An electron meets an abrupt rectangular barrier at half its height, with no bias and the same effective mass $m$ everywhere. Outside, its wave number is $k$; inside, the wave function is built from $e^{\pm\kappa x}$, and at half height $k=\kappa$. The figure compares the exact transmission $T$ of this model with two exponentials, for a light-mass silicon channel of length $L$.

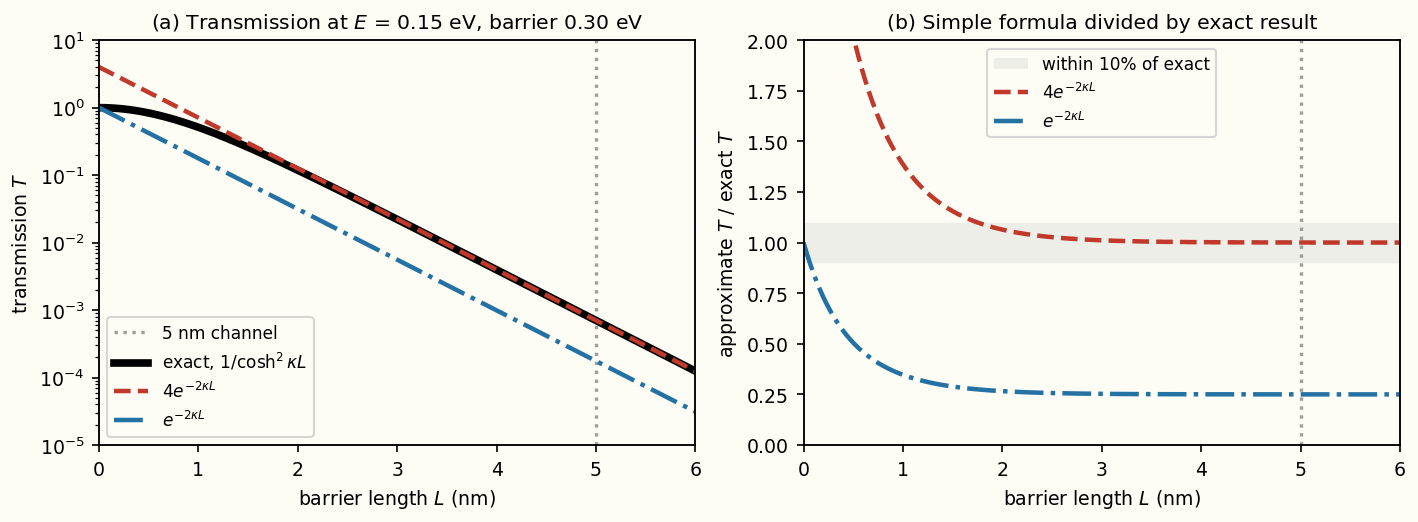

**Exercise.** You accept an error of 10% in $T$.

1. Over which barrier lengths may each exponential replace the exact result?
2. The mass is now quadrupled everywhere, with both energies unchanged. Where does the useful range of the red formula begin, and what is the exact transmission there?

**Solution.**

1. In panel (b), the red curve enters the grey band from above at $L\approx1.75$ nm and stays inside. Its ratio to the exact result is

$$\frac{4e^{-2\kappa L}}{1/\cosh^2\kappa L}=\left(1+e^{-2\kappa L}\right)^2,$$

which falls steadily towards 1, so the range has no upper end within this model. The blue curve is in the band only in a sliver at the left edge, where there is hardly a barrier. The reciprocal of its plateau is the prefactor it lacks.

2. The ratio depends on $\kappa L$ alone, and $\kappa\propto\sqrt m$. Quadrupling the mass doubles $\kappa$ and halves the limiting length, to about 0.9 nm.

 The exact $T=1/\cosh^2\kappa L$ also depends on $\kappa L$ alone, so its value at the limit is unchanged. Read it from the black curve in panel (a) at the *old* limit, 1.75 nm: just under 0.2. As a check, the band edge requires $e^{-2\kappa L}=\sqrt{1.1}-1=0.0488$, hence

$$T=\frac{4\times0.0488}{1.1}\approx0.18.$$

The range can therefore be stated without a length or a mass: for abrupt barriers at half height, $4e^{-2\kappa L}$ is good to 10% whenever $T\lesssim0.18$. The "thick-barrier" formula already works when more than one electron in six gets through.